Van den Berg construction of charge-free domains in soft thin elements

Model and conventions

SI units. The element is a flat prism of thickness t over a bounded, simply connected region Ω of the xy plane. Its edge is one closed curve made of finitely many smooth arcs. On the edge, n is the outward unit normal, T = ẑ × n the counterclockwise unit tangent and u the arc length along T.

Premises:

(A) The magnetisation is M = Mₛm with constant Mₛ. The unit vector m = (cos θ, sin θ) lies in the plane and does not depend on z.

(B) The element is ideally soft: no anisotropy, no applied field, exchange energy left out. The energy is that of the stray field H, E = (μ₀/2)∫|H|² dV over all space.

(C) m is continuous and piecewise smooth, apart from finitely many singular points and finitely many smooth arcs of zero width across which it jumps. These arcs are the walls. The regions where m is continuous are the domains.

Problem 1. States of zero energy

Find the conditions on m that are equivalent to E = 0.

Solution. The field obeys curl H = 0 and div H = −div M, and vanishes at infinity. Its source, the magnetic charge −div M, has three parts:

in a domain, the volume density ρ = −Mₛ div m;
on the edge, the surface density σ = Mₛ m·n;
on a wall with unit normal ν pointing from side 1 to side 2, the surface density σ = Mₛ(m₁ − m₂)·ν.

The top and bottom faces are uncharged because m lies in the plane. A singular point holds no charge: the flux of M out of a cylinder of radius ε around it is at most 2πεtMₛ, which tends to zero with ε.

If all charges vanish, H is free of curl and divergence and decays at infinity, so H = 0 and E = 0. Conversely E = 0 forces H = 0 and hence div M = 0. So E = 0 is equivalent to

div m = 0 in the domains, m·n = 0 on the edge, (m₁ − m₂)·ν = 0 on the walls. (1)

Since E ≥ 0, each solution of (1) is a ground state of the model.

Problem 2. Characteristics

(a) Show that in a smooth part of a domain m is constant along straight lines normal to m.
(b) Continue m inward from a smooth piece of edge of curvature κ, counted positive where the edge is convex.

Solution. (a) Define p = ẑ × m = (−sin θ, cos θ). Then

div m = −sin θ ∂θ/∂x + cos θ ∂θ/∂y = p·∇θ. (2)

A characteristic is a curve r(s) with dr/ds = p. Along it dθ/ds = p·∇θ = 0, by (1) and (2). So θ is constant on it, and therefore p is constant too. The characteristic is a straight line, normal to m, and carries one value of m.

(b) On the edge m·n = 0 gives m = T or m = −T. Take m = T. Then p = −n, and the characteristics are the inward normals. With r₀(u) the edge point,

r(u, s) = r₀(u) − s n(u), m = T(u).

Along the edge dθ/du = κ and dn/du = κT. Hence ∂r/∂u = (1 − κs)T: two characteristics that start du apart are (1 − κs)du apart at depth s. Their angles differ by κ du, so

∇θ = κT/(1 − κs). (3)

For κ = 0 the magnetisation is uniform. For κ > 0 the gradient diverges at the centre of curvature, s = 1/κ, and the smooth solution cannot be continued beyond that depth.

Problem 3. Stream function

Reduce (1) to a problem for one scalar function. Deduce that the net moment vanishes and that m cannot be continuous throughout Ω.

Solution. With p = (−m_y, m_x),

∂p_y/∂x − ∂p_x/∂y = div m = 0.

On a wall with tangent τ = ẑ × ν one has p·τ = m·ν, which is continuous by (1). Since Ω is simply connected, each closed curve in Ω encloses a part of Ω. Apply Stokes' theorem to each domain in that part. The wall contributions cancel in pairs, so ∮p·dr = 0. Thus ψ = ∫p·dr is single-valued and continuous, also across walls, and ∇ψ = p.

Along the edge dψ/du = p·T = m·n = 0. The edge is one connected curve, so ψ has one value on it, chosen as zero:

m = (∂ψ/∂y, −∂ψ/∂x), |∇ψ| = 1 in the domains, ψ = 0 on the edge. (4)

Conversely, let ψ be continuous and piecewise smooth and obey (4). Then m is a unit vector, and div m = 0 because mixed derivatives commute. The normal component of m on a curve is the derivative of ψ along that curve. It is zero on the edge and equal on the two sides of a wall. So (1) holds.

The contours of ψ are the lines of m. The flux of M through a cut from point 1 to point 2, counted toward the right of the cut, is Mₛt(ψ₂ − ψ₁).

By Gauss' theorem,

∫m dA = ∮ψ (n_y, −n_x) du = 0. (5)

Each charge-free state therefore has zero net moment.

Finally, ψ vanishes on the edge but not identically, so it has an extremum inside Ω. If m were continuous there, ∇ψ would vanish there, against |∇ψ| = 1. Each solution contains a wall or a singular point.

Problem 4. Direction of a wall

The magnetisations on the two sides of a wall point have angles θ₁ and θ₂. Find the direction of the uncharged wall.

Solution. Put β = (θ₁ + θ₂)/2. The difference formulas for cosine and sine give

m₁ − m₂ = 2 sin((θ₁ − θ₂)/2) (−sin β, cos β). (6)

By (1) this nonzero vector is normal to ν, so it lies along the wall. Up to sign,

τ = (−sin β, cos β), ν = (cos β, sin β).

The two characteristics have directions (−sin θ₁, cos θ₁) and (−sin θ₂, cos θ₂). The wall therefore bisects the angle between them.

Define the wall angle ω, with 0 < ω ≤ π, as the angle between m₁ and m₂. The common normal component has magnitude cos(ω/2). The tangential component has magnitude sin(ω/2) and reverses across the wall. A wall with ω = π is parallel to both magnetisations.

Problem 5. Distance from the edge

Let d(r) be the distance from a point r of Ω to the edge. The circle of radius d(r) about r has its interior in Ω and touches the edge at the edge points nearest to r. Call it the inscribed circle at r. Let Σ be the locus of the centres of inscribed circles that touch at two or more points.

(a) Find ∇d at a point outside Σ.
(b) Show that ∇d is discontinuous on Σ.
(c) Show that ψ = d gives a charge-free state.

Solution. By the triangle inequality |d(r) − d(r′)| ≤ |r − r′|, so d is continuous.

(a) Let f be the single touching point and e = (r − f)/|r − f|. Displace r by a small vector Δ. Let f′ be an edge point nearest to r + Δ, and e′ = (r − f′)/|r − f′|.

Since d(r + Δ) ≤ |r + Δ − f|,

d(r + Δ) − d(r) ≤ |r + Δ − f| − |r − f| = e·Δ + O(|Δ|²).

Since d(r) ≤ |r − f′|,

d(r + Δ) − d(r) ≥ |r + Δ − f′| − |r − f′| ≥ e′·Δ.

The edge is closed and bounded, and d is continuous. Each limit point of f′ as Δ → 0 is therefore an edge point nearest to r, that is, f itself. So e′ → e, and the two bounds agree to first order:

∇d = e, |∇d| = 1. (7)

The limit e′ → e also shows that ∇d is continuous at r.

(b) Take any inscribed circle, with centre r and a touching point f. Let r″ lie strictly between r and f. The circle about r″ through f lies inside the first circle and meets it at the single point f. Hence f is the single nearest edge point of r″, and by (7) ∇d = e along the whole open radius. This radius is a characteristic.

If r belongs to Σ, there are two such radii, to f₁ and f₂, with e₁ ≠ e₂. Approaching r along them gives two different limits of ∇d.

(c) Take as a further premise on the shape that Σ consists of finitely many smooth arcs and points and that d is piecewise smooth elsewhere. Then (C) holds. The function d is continuous, vanishes on the edge and has unit gradient outside Σ. It solves (4), and

m = e × ẑ. (8)

The arcs of Σ are the walls, and they are uncharged by Problem 3. Equation (8) turns e₁ and e₂ through the same angle, so ω equals the angle between the two radii.

Problem 6. The basic solution

Call a solution basic if, from each point of a domain, the characteristic followed along −p reaches the edge without meeting a wall or a singular point. Show that there is one basic solution and that it has the largest ψ of all solutions.

Solution. Take any solution of (4). Join r to a nearest edge point by a straight segment. Its length is d(r), the slope of ψ along it is at most 1 in magnitude, and ψ = 0 at its end. So

|ψ(r)| ≤ d(r). (9)

Now let the solution be basic. Follow the characteristic from r along −p to the edge point f. On this straight path ψ falls at unit rate to zero, so ψ(r) = |r − f|. No edge point is closer than d(r), so ψ(r) ≥ d(r). With (9), ψ = d in the domains, and by continuity in all of Ω.

Conversely ψ = d is basic, since by Problem 5(b) its characteristics are radii that run to the edge without meeting Σ. By (9) it is the largest solution.

Result (van den Berg construction). Under (A)–(C), an in-plane unit magnetisation without charge has straight characteristics normal to m. In a simply connected element that meets the premise of Problem 5(c), the basic solution is built as follows.

1. Find the inscribed circles that touch the edge at two or more points. Their centres form the walls and singular points.
2. Draw the radii to the touching points of all inscribed circles. These are the characteristics.
3. Set m normal to each radius according to (8). The lines of m are the curves at constant distance from the edge.

The wall angle is the angle that the two touching points subtend at the centre. The state ψ = d circulates counterclockwise. Its reverse, ψ = −d, circulates clockwise and has the same walls.

Problem 7. Other solutions

Show that (1) has solutions besides ψ = d and ψ = −d.

Solution. Choose h between zero and the maximum of d, and set

ψ = h − |d − h|. (10)

This equals d where d ≤ h, and 2h − d where d > h. It is continuous, vanishes on the edge and has unit gradient in its domains, so it solves (4).

Inside the contour d = h the magnetisation is reversed. The contour becomes an added wall with ω = π. The walls on Σ remain, with unchanged wall angles. All these states have E = 0, so the stray-field energy does not select the basic solution. The condition of Problem 6 does.

Problem 8. Ellipse and disc

Find the wall of the basic solution in an ellipse with semi-axes a > b along x and y. Then let b → a.

Solution. Edge points are (a cos φ, b sin φ). Their squared distance from the axis point (x₀, 0) is

(a cos φ − x₀)² + b² sin²φ = (a² − b²)[cos φ − ax₀/(a² − b²)]² + b²[1 − x₀²/(a² − b²)].

Suppose that

|x₀| < (a² − b²)/a. (11)

Then the minimum lies at cos φ = ax₀/(a² − b²), which gives two touching points, φ and −φ. For larger |x₀| the minimum lies at the nearer vertex, a single point. On the major axis, Σ is the segment (11).

A point r off this axis lies on the inward normal of a nearest edge point f. That normal meets the axis at x₀ = (a² − b²) cos φ/a, a point of Σ. By Problem 5(b) no point of Σ lies strictly between r and f. So r lies between f and the axis point, and has a single nearest edge point. The segment (11) is thus the whole wall.

The curvature at the vertex (a, 0) is a/b². Its centre of curvature lies at x = a − b²/a, the end of the wall, where (3) diverges.

For b → a the wall shrinks to the centre. With R = √(x² + y²), the disc has d = a − R and m = (−y, x)/R. This is a vortex with one singular point and no wall.

Problem 9. Convex polygon and rectangle

Construct the basic solution of a convex polygon. Apply it to a rectangle of length L and width W ≤ L.

Solution. Let dⱼ(r) be the distance from r to the line of side j. A circle lies in the polygon when it lies on the inner side of each of these lines, so

d = min dⱼ, taken over all sides j. (12)

Each dⱼ is linear in r. The region where dⱼ is smallest is therefore a uniform domain, magnetised along the tangent T of side j. The walls are straight segments on which two distances are equal and smallest. From a corner of interior angle α a wall starts along the bisector. The tangent turns by π − α at that corner, so ω = π − α.

For the rectangle |x| ≤ L/2, |y| ≤ W/2,

d = min(L/2 − |x|, W/2 − |y|).

Circles touching one long and one short side have their centres on four corner bisectors. These end at (±(L − W)/2, 0). Each has length W/√2 and ω = π/2.

Circles touching both long sides have radius W/2. Their centres fill the segment y = 0, |x| ≤ (L − W)/2, a wall of length L − W with ω = π.

The total wall length is

Λ = 2√2 W + (L − W). (13)

Problem 10. The square element: Landau pattern

Model a square permalloy element of width W = 2 µm by (A)–(C), with an assumed thickness t = 20 nm and an assumed magnetisation Mₛ = 8 × 10⁵ A/m. All numbers below belong to this model. Find the domains, the walls and the circulating flux of the basic solution.

Solution. Put L = W in Problem 9. The central wall vanishes and

d = W/2 − max(|x|, |y|). (14)

The graph of d is a pyramid with four faces of unit slope. Equation (4) gives one uniform domain for each face:

bottom, y < −|x|: d = W/2 + y, m = (1, 0);
right, x > |y|: d = W/2 − x, m = (0, 1);
top, y > |x|: d = W/2 − y, m = (−1, 0);
left, x < −|y|: d = W/2 + x, m = (0, −1).

This is the Landau pattern: four triangles, each of area W²/4 = 1 µm² and each magnetised along its own side of the square. Their moments cancel in pairs, in agreement with (5).

The walls are the four half-diagonals, with ω = π/2. Each is 1.41 µm long, and by (13) the total is Λ = 5.66 µm. The normal component of m on each has magnitude cos(π/4) = 0.707. They meet at the centre, where the inscribed circle of radius W/2 touches all four sides.

Since H = 0, the flux density is B = μ₀M. The flux through a cut from the edge to the centre follows from Problem 3, with ψ rising from 0 to W/2:

Φ = μ₀MₛtW/2 = 2.01 × 10⁻¹⁴ Wb.

Problem 11. Moving the junction

In the same square, move the junction of the walls to (0, δ) with δ = 100 nm. Keep the walls straight and attached to the corners, and keep the four directions of m. Find the wall charges and the net moment.

Solution. A wall of length ℓ carries the charge Q = Mₛt(m₁ − m₂)·ℓν. The vector ℓν is the vector from the corner to the junction, turned clockwise by π/2. With the domains named in the order side 1, side 2:

left, bottom: m₁ − m₂ = (−1, −1), ℓν = (W/2 + δ, −W/2), Q = −Mₛtδ;
bottom, right: m₁ − m₂ = (1, −1), ℓν = (W/2 + δ, W/2), Q = Mₛtδ;
right, top: m₁ − m₂ = (1, 1), ℓν = (δ − W/2, W/2), Q = Mₛtδ;
top, left: m₁ − m₂ = (−1, 1), ℓν = (δ − W/2, −W/2), Q = −Mₛtδ.

Each charge has magnitude 1.60 × 10⁻⁹ A·m.

The bottom and top domains now have areas W(W/2 + δ)/2 and W(W/2 − δ)/2. The left and right areas stay equal. The net moment is MₛtWδ along x, and the mean of m_x is δ/W = 0.0500.

Check: the charges are centred at x = ±W/4, so their dipole moment is 4 × Mₛtδ × W/4 = MₛtWδ.

By Problem 1, each δ ≠ 0 has E > 0. Within this family the charge-free state is the one with its walls on Σ.

Problem 12. Landau pattern against uniform magnetisation

Extend (B) by an assumed energy γ = 0.001 J/m² per unit area of a wall with ω = π/2. Compare the Landau pattern of Problem 10 with the uniform state m = (1, 0).

Solution. The Landau pattern has no stray field. Its energy is that of its walls:

E_L = γΛt = 2√2 γWt = 1.13 × 10⁻¹⁶ J.

The uniform state has no walls. It carries σ = ±Mₛ on the two faces x = ±W/2, each of size W × t. The stray-field energy equals the Coulomb energy of these charges,

E = (μ₀/8π) ∬ σσ′/|r − r′| dS dS′.

There are two self terms and two cross terms, so

E_U = (μ₀Mₛ²/4π)[K(0) − K(W)].

Here K(X) is the double surface integral of 1/|r − r′| over two such faces a distance X apart. Use the separations Y and Z along the faces as variables, with 0 ≤ Y ≤ W and 0 ≤ Z ≤ t. Each has two signs, which gives a factor 4:

K(X) = 4 ∬ (W − Y)(t − Z)/√(X² + Y² + Z²) dY dZ.

Put η = t/W, Y = Wξ and Z = Wζ. With v² = (X/W)² + ξ², the integral over ζ from 0 to η is

g(v) = ∫(η − ζ)/√(v² + ζ²) dζ = η arsinh(η/v) − √(v² + η²) + v.

Hence

E_U = (μ₀/2)Mₛ²W²t D, D = (2/(πη)) ∫₀¹ (1 − ξ)[g(ξ) − g(√(1 + ξ²))] dξ, (15)

where D is the demagnetising factor along x. For η = 0.0100, numerical integration gives D = 0.0170 and E_U = 5.46 × 10⁻¹⁶ J.

The two energies are equal at the wall energy

γ* = μ₀Mₛ²WD/(4√2) = 0.00483 J/m².

The assumed γ is smaller than γ*, and E_L/E_U = 0.207. In the model square of width 2 µm, the Landau pattern with its four walls on the half-diagonals has a lower energy than the uniform state.

The wall energy γ* at which the two states have equal energy is plotted against the width W, for Mₛ = 8 × 10⁵ A/m and thicknesses of 10, 20 and 40 nm. Below each curve the Landau pattern has the lower energy, and above it the uniform state does. The curves rise with thickness but only about logarithmically with width, and all three stay above the assumed γ = 0.001 J/m² over the range shown.

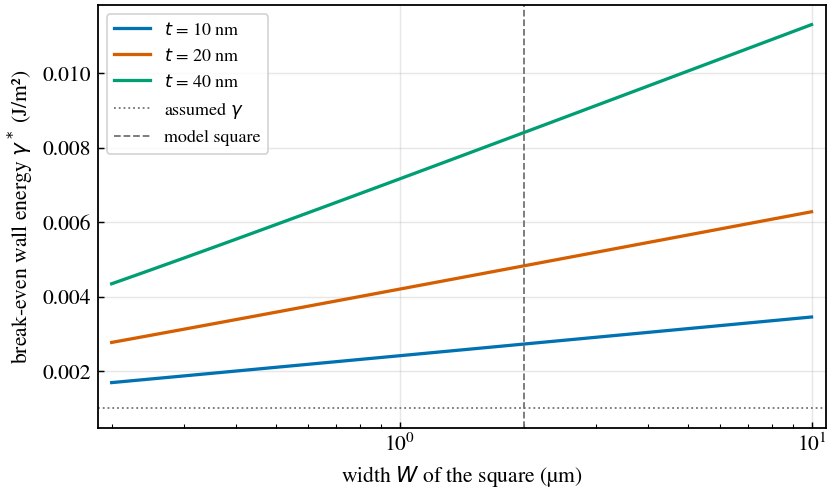

